\section*{The bleaching law of a hydroxyl radical probe in a polishing slurry}

\textbf{Student.} A probe dissolved in a copper polishing slurry is bleached by hydroxyl radicals, and the reaction is first order in the probe. Then its concentration should decay exponentially. Why do I need another law?

\textbf{Lecturer.} An exponential follows if the radical concentration is constant. But the probe is itself one of the sinks that set the radical concentration, so the two must be found together. We shall see that the decay is nearly linear in time while the probe captures most of the radicals, and nearly exponential once the competing scavengers, benzotriazole among them, capture most.

\subsection*{Premises and rate equations}

\textbf{Student.} Then tell me first what you are assuming about the slurry.

\textbf{Lecturer.} Write $r(t)$ for the concentration of hydroxyl radicals and $p(t)$ for that of unbleached probe, both per volume of liquid. Bleaching means the fall of $p$. The model has four premises.

\begin{enumerate}
\item The liquid is well mixed, its volume and temperature are constant, and its reactions follow mass-action kinetics.
\item From $t=0$ onward, radicals are produced at a constant rate $g>0$, an amount per volume and time. Initially $r=0$ and $p=p_0>0$.
\item The probe is removed by reaction with the radical and in no other way, at the rate $kpr$ with a constant $k>0$. Each event uses one radical and one probe molecule. The products neither react with radicals nor regenerate the probe.
\item All other loss of radicals is first order in $r$, with the rate $Sr$. The background scavenging frequency $S$ is constant, and the products of scavenging take no further part.
\end{enumerate}

To display the benzotriazole, let its concentration be held at $b_0$ and let its rate constant with the radical be $k_B$. Parallel losses add, so
\begin{equation}
S=S_0+k_Bb_0 ,
\label{eq:S}
\end{equation}
where $S_0>0$ collects the remaining sinks. Both $k$ and $k_B$ have the dimension of inverse concentration per time, and $S$ is an inverse time.

\textbf{Student.} I object to the fourth premise. If benzotriazole scavenges radicals, it is used up.

\textbf{Lecturer.} For now it is resupplied as fast as it reacts, without a change of volume. Later we shall remove the supply and calculate the difference. With the premises as they stand, the balances for the two species are
\begin{equation}
\frac{dr}{dt}=g-(kp+S)\,r
\label{eq:r}
\end{equation}
and
\begin{equation}
\frac{dp}{dt}=-kpr .
\label{eq:p}
\end{equation}

We need two facts about their solution. First, equation \eqref{eq:p} is linear in $p$ for any given history of $r$, and therefore
\begin{equation}
p(t)=p_0\exp\left[-k\int_0^t r(u)\,du\right].
\label{eq:exposure}
\end{equation}
So $p$ stays positive, and we may divide by it and take its logarithm. Second, equation \eqref{eq:r} is linear in $r$ for any given history of $p$. With the total loss frequency $a=kp+S$, the integrating factor gives
\begin{equation}
r(t)=g\int_0^t\exp\left[-\int_u^t a(w)\,dw\right]du .
\label{eq:rint}
\end{equation}
The integrand is positive. Since $a>S$, it is smaller than $e^{-S(t-u)}$ for $u<t$. Hence, for $t>0$,
\begin{equation}
0<r(t)<\frac{g}{S}\left(1-e^{-St}\right)<\frac{g}{S}.
\label{eq:bound}
\end{equation}
Because $r$ is positive, equation \eqref{eq:p} also shows that $p$ falls monotonically.

\subsection*{The integrated law}

\textbf{Student.} The equations are still coupled through the product $pr$. How do you separate them?

\textbf{Lecturer.} I first make the quasi-steady approximation, and afterwards I bound its error. The approximation drops $dr/dt$ from equation \eqref{eq:r}, so that radicals are removed as fast as they are made:
\begin{equation}
r=\frac{g}{kp+S}.
\label{eq:qs}
\end{equation}
This concentration rises as $p$ falls, which is what your exponential left out. Substitution in equation \eqref{eq:p} gives the bleaching rate $v$,
\begin{equation}
v\equiv-\frac{dp}{dt}=g\,\frac{kp}{kp+S}.
\label{eq:rate}
\end{equation}
It is the production rate times the fraction of the radical loss that goes to the probe.

Now separate the variables. Multiplying by $(kp+S)\,dt/p$ gives
\begin{equation}
-\left(k+\frac{S}{p}\right)dp=kg\,dt .
\label{eq:sep}
\end{equation}
The concentration runs from $p_0$ to $p$ while the time runs from $0$ to $t$. The minus sign reverses the limits on the left, and $g$ is constant on the right:
\begin{equation}
\int_p^{p_0}\left(k+\frac{S}{q}\right)dq=kgt .
\label{eq:int}
\end{equation}
Since $k$ and $S$ are constant, the integral is elementary, and we obtain the integrated bleaching law
\begin{equation}
\boxed{\,k\,(p_0-p)+S\ln\frac{p_0}{p}=kgt\,}.
\label{eq:law}
\end{equation}
Every term is an inverse time, and both sides vanish at $t=0$. Define the crossover concentration $p_c$ and the logarithmic depletion $\ell$ by
\begin{equation}
p_c=\frac{S}{k},\qquad \ell=\ln\frac{p_0}{p}.
\label{eq:defs}
\end{equation}
The time needed to reach a concentration $p$ is then
\begin{equation}
t=\frac{(p_0-p)+p_c\,\ell}{g}.
\label{eq:time}
\end{equation}

\subsection*{The error of the quasi-steady step}

\textbf{Student.} I do not accept equation \eqref{eq:qs}. At $t=0$ it gives a positive radical concentration, although you assumed zero. And you set $dr/dt$ to zero and then told me that $r$ rises.

\textbf{Lecturer.} Both objections are correct, so let us go back and drop nothing. By equation \eqref{eq:p}, each loss term in equation \eqref{eq:r} is a time derivative:
\begin{equation}
kpr=-\frac{dp}{dt},\qquad Sr=-\frac{S}{k}\,\frac{d\ln p}{dt}.
\label{eq:derivs}
\end{equation}
Insert these in equation \eqref{eq:r} and collect the derivatives on the left:
\begin{equation}
\frac{d}{dt}\left(r-p-p_c\ln p\right)=g .
\label{eq:total}
\end{equation}
Integration from the initial state $r=0$, $p=p_0$ gives
\begin{equation}
r+(p_0-p)+p_c\,\ell=gt .
\label{eq:full}
\end{equation}
This holds for the full rate equations. It differs from equation \eqref{eq:time} by the single term $r$.

\textbf{Student.} It looks like a conservation law. But what is a logarithm doing in a count of molecules?

\textbf{Lecturer.} It is a count of radicals. The right side is the amount produced per volume. On the left, $r$ is the amount still present and $p_0-p$ is the amount taken by the probe. The amount taken by the background is the time integral of $Sr$. Equation \eqref{eq:exposure} says that the time integral of $r$ is $\ell/k$, so the background has taken $S\ell/k=p_c\ell$. The logarithm appears because the surviving fraction of probe records the accumulated exposure to radicals, and the background has had the same exposure.

\textbf{Student.} You still have to show that leaving out $r$ does little to the predicted probe concentration.

\textbf{Lecturer.} Consider the function
\begin{equation}
\Phi(p)=(p_0-p)+p_c\ln\frac{p_0}{p},\qquad
\Phi'(p)=-1-\frac{p_c}{p}<0 .
\label{eq:Phi}
\end{equation}
It is zero at $p_0$ and increases without limit as $p$ falls toward zero. The equation $\Phi(P)=gt$ therefore has one solution $P(t)$ in $0<P\le p_0$ for each $t\ge0$. That is the prediction of the bleaching law. The solution of the full equations satisfies $\Phi(p)=gt-r$, by equation \eqref{eq:full}. Since $\Phi$ is one-to-one,
\begin{equation}
p(t)=P(t-\delta),\qquad \delta=\frac{r(t)}{g},\qquad 0\le\delta<\frac{1}{S},
\label{eq:lag}
\end{equation}
where the last inequality is equation \eqref{eq:bound}. The full solution follows the quasi-steady curve with a lag shorter than $1/S$, at all times, including the initial rise of $r$.

The lag also bounds the error in concentration. By equation \eqref{eq:rate}, $\ln P$ falls at the rate $kg/(kP+S)$, which is less than $kg/S$. Multiplying this largest rate by the largest lag gives
\begin{equation}
0\le\ln\frac{p(t)}{P(t)}<\frac{kg}{S^2}.
\label{eq:error}
\end{equation}
Thus $kg/S^2\ll1$ is a sufficient condition for the quasi-steady step. From here on I take it to be met and write $p$ for the solution of equation \eqref{eq:law}.

\textbf{Student.} You also left out reactions between two radicals.

\textbf{Lecturer.} The fourth premise excludes them, and the same bound tells us what that requires. Add a loss $2k_rr^2$ to equation \eqref{eq:r}, where $k_rr^2$ is the rate of recombination events. This adds the positive quantity $2k_rr$ to $a$, so $r<g/S$ still holds. The new loss rate is then below $2k_rg^2/S^2$. Recombination therefore takes a fraction smaller than $2k_rg/S^2$ of the radicals produced, and the premise is consistent when that fraction is much less than one.

\subsection*{From zero order to first order}

\textbf{Student.} Equation \eqref{eq:time} gives the time from the concentration. Can I have the concentration from the time?

\textbf{Lecturer.} Introduce the scaled variables
\begin{equation}
x=\frac{p}{p_c},\qquad x_0=\frac{p_0}{p_c},\qquad
k_1=\frac{g}{p_c}=\frac{kg}{S}.
\label{eq:scaled}
\end{equation}
Dividing equation \eqref{eq:law} by $S$ gives $x_0-x+\ln(x_0/x)=k_1t$. Move the terms in $x$ to one side and exponentiate:
\begin{equation}
x\,e^{x}=x_0\,e^{x_0-k_1t}.
\label{eq:xex}
\end{equation}
The principal branch of the Lambert function is defined, for positive $z$, as the positive solution $W(z)$ of $We^W=z$. Hence
\begin{equation}
p(t)=p_c\,W\!\left(x_0\,e^{x_0-k_1t}\right).
\label{eq:lambert}
\end{equation}
In scaled variables the shape of the curve depends on the one number $x_0$.

\textbf{Student.} I cannot see a reaction order in that. What does it mean to say that the order changes, when the elementary step stays the same?

\textbf{Lecturer.} Define the apparent order as the logarithmic slope of the bleaching rate against the probe concentration, at fixed $g$ and $S$. Equation \eqref{eq:rate} reads $v=gp/(p+p_c)$, so
\begin{equation}
n\equiv\frac{d\ln v}{d\ln p}=1-\frac{p}{p+p_c}=\frac{p_c}{p+p_c}.
\label{eq:order}
\end{equation}
The apparent order equals the fraction of the radical loss that goes to the background. For $p\gg p_c$ it approaches zero: the probe captures nearly every radical, and more probe cannot increase the supply. For $p\ll p_c$ it approaches one: the background fixes $r$ near $g/S$, and your original argument applies. At $p=p_c=S/k$ the probe and the background share the radicals equally, with $v=g/2$ and $n=1/2$.

\textbf{Student.} So the curve has a corner at $p_c$?

\textbf{Lecturer.} No, $n$ is a smooth function of $p$. It equals $1/10$ at $p=9p_c$ and $9/10$ at $p=p_c/9$, so the change between those two orders takes a factor of $81$ in concentration. Also, a given run passes through $p_c$ if it starts above it, and not otherwise. For $p_0>p_c$, equation \eqref{eq:time} gives the crossover time
\begin{equation}
t_c=\frac{p_0-p_c+p_c\ln(p_0/p_c)}{g}.
\label{eq:tc}
\end{equation}
For $p_0<p_c$ the order exceeds $1/2$ from the start.

\textbf{Student.} I would have put the crossover where the two terms on the left of equation \eqref{eq:law} are equal.

\textbf{Lecturer.} Those terms are accumulated amounts, whereas the order concerns the present rates. When the probe falls by a small amount $\Delta p$, the term $p_0-p$ grows by $\Delta p$ and the term $p_c\ell$ grows by $p_c\Delta p/p$. It is these increments that are equal at $p_c$. The accumulated amounts there are $p_c(x_0-1)$ and $p_c\ln x_0$, and the first is the larger, because $\ln x_0<x_0-1$ for $x_0>1$.

\textbf{Student.} Then show me the two limiting laws, with their errors.

\textbf{Lecturer.} For the zero-order limit, the same inequality for the logarithm gives $0\le\ell\le(p_0-p)/p$. Put this in equation \eqref{eq:time}:
\begin{equation}
p_0-p\le gt\le(p_0-p)\left(1+\frac{p_c}{p}\right).
\label{eq:squeeze}
\end{equation}
Since $1/(1+p_c/p)=1-n$, this rearranges to
\begin{equation}
(1-n)\,gt\le p_0-p\le gt .
\label{eq:zero}
\end{equation}
While $p\gg p_c$, we therefore have $p\approx p_0-gt$. The amount bleached falls short of $gt$ by a fraction no larger than the current value of $n$. The limiting slope is $-g$ and contains neither $k$ nor $S$.

For the first-order limit, solve equation \eqref{eq:xex} for the factor $x$ and use $x_0=k_1p_0/g$:
\begin{equation}
p=p_0\,e^{-p/p_c}\exp\left[-k_1\left(t-\frac{p_0}{g}\right)\right].
\label{eq:tail}
\end{equation}
Once $p\ll p_c$, the factor $e^{-p/p_c}$ differs from one by less than $p/p_c$. What remains is an exponential with the rate constant $k_1=kg/S$.

\textbf{Student.} But that exponential extrapolates to $p_0e^{x_0}$ at $t=0$, which is more probe than I put in.

\textbf{Lecturer.} It describes the tail, and the tail is delayed by $p_0/g$, the time needed to produce one radical for each probe molecule. If the probe is dilute from the beginning, with $x_0\ll1$, the distinction disappears. Equation \eqref{eq:tail} can be written $p=p_0e^{x_0-x}e^{-k_1t}$, and $e^{x_0-x}$ lies between $1$ and $e^{x_0}$. The whole curve is then close to $p_0e^{-k_1t}$.

\subsection*{What a bleaching curve determines}

\textbf{Student.} Suppose I add benzotriazole and the probe bleaches more slowly. May I conclude that the slurry produces fewer radicals?

\textbf{Lecturer.} Not from that alone. Set $p=p_0/2$ in equation \eqref{eq:time} and insert equation \eqref{eq:S}:
\begin{equation}
t_{1/2}=\frac{1}{g}\left[\frac{p_0}{2}+\frac{S_0+k_Bb_0}{k}\,\ln2\right].
\label{eq:half}
\end{equation}
At unchanged $g$, the half-time increases linearly with $b_0$, with the slope $(k_B/k)(\ln2)/g$. Competition is enough to slow the bleaching. For a probe dilute from the start ($x_0\ll1$), the limiting curve $p_0e^{-k_1t}$ depends on $g$ and $S$ through $k_1=kg/S$, so halving the production and doubling the scavenging have the same effect on it.

\textbf{Student.} Then how could I tell them apart?

\textbf{Lecturer.} Use the full shape. For $p<p_0$, divide equation \eqref{eq:time} by $p_0-p$:
\begin{equation}
\frac{t}{p_0-p}=\frac{1}{g}+\frac{p_c}{g}\,X,\qquad
X=\frac{\ln(p_0/p)}{p_0-p}.
\label{eq:line}
\end{equation}
The left side is a linear function of $X$. The intercept gives $g$, and the slope divided by the intercept gives $p_c$. The quantity $X$ is the mean of $1/q$ over the interval from $p$ to $p_0$, so it increases strictly as $p$ falls, and two different readings fix the line. Because $X>1/p_0$, the ratio of the second term on the right to the first is greater than $p_c/p_0$. With a very dilute probe the intercept is thus a small part of each reading, which is the same ambiguity again.

Notice also that multiplying $k$ and $S$ by a common factor leaves equation \eqref{eq:law} unchanged. The curve determines their ratio; to obtain $S$ you must supply $k$.

\subsection*{When the benzotriazole is consumed}

\textbf{Student.} You promised to remove the supply of benzotriazole. If I start with a large excess over the probe, surely its concentration hardly changes.

\textbf{Lecturer.} An excess does not ensure that. Let its concentration be $b(t)$, with $b(0)=b_0$, and let each scavenging event destroy one molecule and give inert products. Then
\begin{equation}
\frac{db}{dt}=-k_Bbr .
\label{eq:b}
\end{equation}
This has the form of equation \eqref{eq:p}, so $\ln(b_0/b)$ is $k_B$ times the time integral of $r$. That integral is still $\ell/k$, and therefore
\begin{equation}
b=b_0\,e^{-\beta\ell}=b_0\left(\frac{p}{p_0}\right)^{\beta},\qquad
\beta=\frac{k_B}{k}.
\label{eq:bp}
\end{equation}
At a given degree of bleaching, the fraction of benzotriazole lost is set by the ratio of rate constants and is independent of $b_0$. If the two constants are equal, half of it is gone when half of the probe is gone, however large the excess.

\textbf{Student.} Then the law fails without the supply?

\textbf{Lecturer.} One term changes. In the radical balance, replace $Sr$ by $S_0r+k_Bbr$. The second part is $-db/dt$, so the integration that gave equation \eqref{eq:full} now gives
\begin{equation}
r+(p_0-p)+(b_0-b)+\frac{S_0}{k}\,\ell=gt .
\label{eq:fullb}
\end{equation}
The loss frequency still exceeds $S_0$, so $r<g/S_0$, and dropping $r$ shifts the time by less than $1/S_0$. With equation \eqref{eq:bp}, the time to reach $p$ with a depleting scavenger is
\begin{equation}
t_d=\frac{1}{g}\left[(p_0-p)+b_0\left(1-e^{-\beta\ell}\right)+\frac{S_0}{k}\,\ell\right].
\label{eq:td}
\end{equation}
Compare this with the time $t$ from equation \eqref{eq:time} at the same $p$, where $p_c=S_0/k+\beta b_0$. Subtraction leaves
\begin{equation}
t-t_d=\frac{b_0}{g}\left(\beta\ell-1+e^{-\beta\ell}\right).
\label{eq:diff}
\end{equation}
Integrating $0\le1-e^{-w}\le w$ from $0$ to $\beta\ell$ shows that the bracket lies between $0$ and $(\beta\ell)^2/2$. Equation \eqref{eq:time} also gives $gt\ge\beta b_0\ell$. Dividing the one bound by the other, we find
\begin{equation}
0\le\frac{t-t_d}{t}\le\frac{\beta\ell}{2}.
\label{eq:depl}
\end{equation}
So equation \eqref{eq:law} holds under the four premises, with the error bounded by equation \eqref{eq:error}. Without the supply, the bleaching time is shorter than the time $t$ that the law predicts, by a fraction of $t$ no greater than $(k_B/2k)\ln(p_0/p)$.

\subsection*{A numerical illustration}

\textbf{Student.} Put in numbers, with 5~mM benzotriazole as the competitor.

\textbf{Lecturer.} Take $b_0=5$~mM, where $1~\mathrm{mM}=1~\mathrm{mol\,m^{-3}}$. All the other inputs are assumed parameters of a model slurry, so the results belong to that model. For the rate constants assume $k=10~\mathrm{mM^{-1}}\,\mu\mathrm{s}^{-1}$ and $k_B=5~\mathrm{mM^{-1}}\,\mu\mathrm{s}^{-1}$. Assume further $S_0=1~\mu\mathrm{s}^{-1}$, $g=0.002~\mathrm{mM\,s^{-1}}$ and $p_0=10$~mM.

Equations \eqref{eq:S} and \eqref{eq:defs} give
\begin{equation}
S=26.0~\mu\mathrm{s}^{-1},\qquad
p_c=2.60~\mathrm{mM}.
\label{eq:numbers}
\end{equation}
Then $x_0=3.85$, so the run starts above the crossover. The lag of equation \eqref{eq:lag} is shorter than 38.5~ns, while the time constant of the tail is $1/k_1=1300$~s. In the table, $n$ and $t$ come from equations \eqref{eq:order} and \eqref{eq:time} with the benzotriazole held constant, and $t_d$ comes from equation \eqref{eq:td} with the supply removed.

\begin{center}
\begin{tabular}{lcccc}
\hline
Stage & $p$ (mM) & $n$ & $t$ (s) & $t_d$ (s) \\
\hline
$p=9p_0/10$ & 9 & 0.224 & 637 & 634 \\
$p=p_0/2$ & 5 & 0.342 & 3401 & 3267 \\
$p=p_c$ & 2.60 & $1/2$ & 5451 & 4993 \\
$p=p_0/10$ & 1 & 0.722 & 7493 & 6325 \\
$p=p_0/100$ & 0.100 & 0.963 & 10937 & 7430 \\
\hline
\end{tabular}
\end{center}

\textbf{Student.} The probe starts at a higher concentration than the benzotriazole. Could I not read $g$ directly from the initial slope?

\textbf{Lecturer.} By equation \eqref{eq:rate} you would obtain the fraction $p_0/(p_0+p_c)$ of it, here 79.4\%. Nor should you read a change of $g$ from the half-time. With no benzotriazole and the same production rate, $p_c$ would be 0.100~mM and the half-time 2535~s. Adding the benzotriazole lengthens it to 3401~s through competition alone.

\textbf{Student.} And how much does the constancy of $S$ matter in this run?

\textbf{Lecturer.} Count the radicals at the crossover, $t_c=5451$~s. The slurry has produced 10.90~mM of them. The probe has taken 7.40~mM, the benzotriazole 3.37~mM and the remaining sinks 0.13~mM. The benzotriazole's share is the amount that had to be resupplied. Without that supply the half-time is shorter by 3.9\%, within the bound of 17\% from equation \eqref{eq:depl}, and the time to reach $p_0/100$ is shorter by 32\%. With the supply, equation \eqref{eq:law} describes the whole run: the apparent order climbs from 0.206 at the start, through $1/2$ at $p=S/k$, to 0.963 when one hundredth of the probe is left.

Compared with the zero-order line $p_0-gt$ and the dilute-probe exponential $p_0e^{-k_1t}$, the bleaching law leaves more probe at every $t>0$, as the plot shows for $p_0=10$~mM, $b_0=5$~mM and $g=0.002~\mathrm{mM\,s^{-1}}$. Its curve starts almost straight, passes without a corner through $p_c=2.60$~mM at $t_c=5451$~s, and bends into the exponential tail. The curve without the supply of benzotriazole, from equation \eqref{eq:td}, follows it closely at first and then falls below it as the competitor is used up.

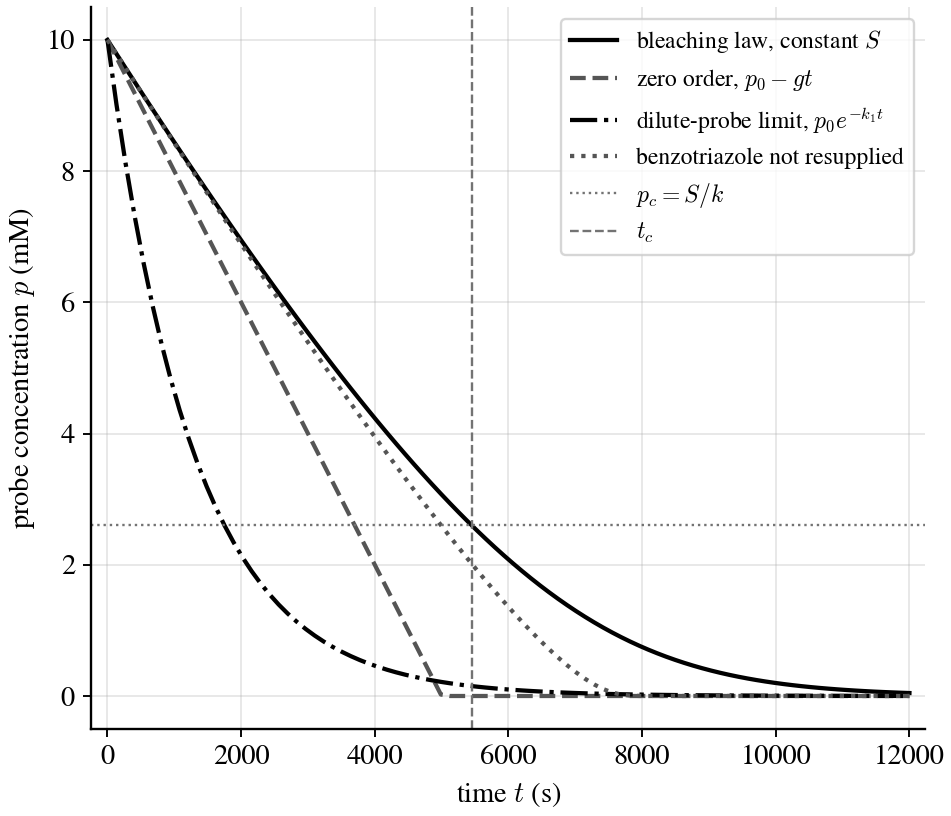

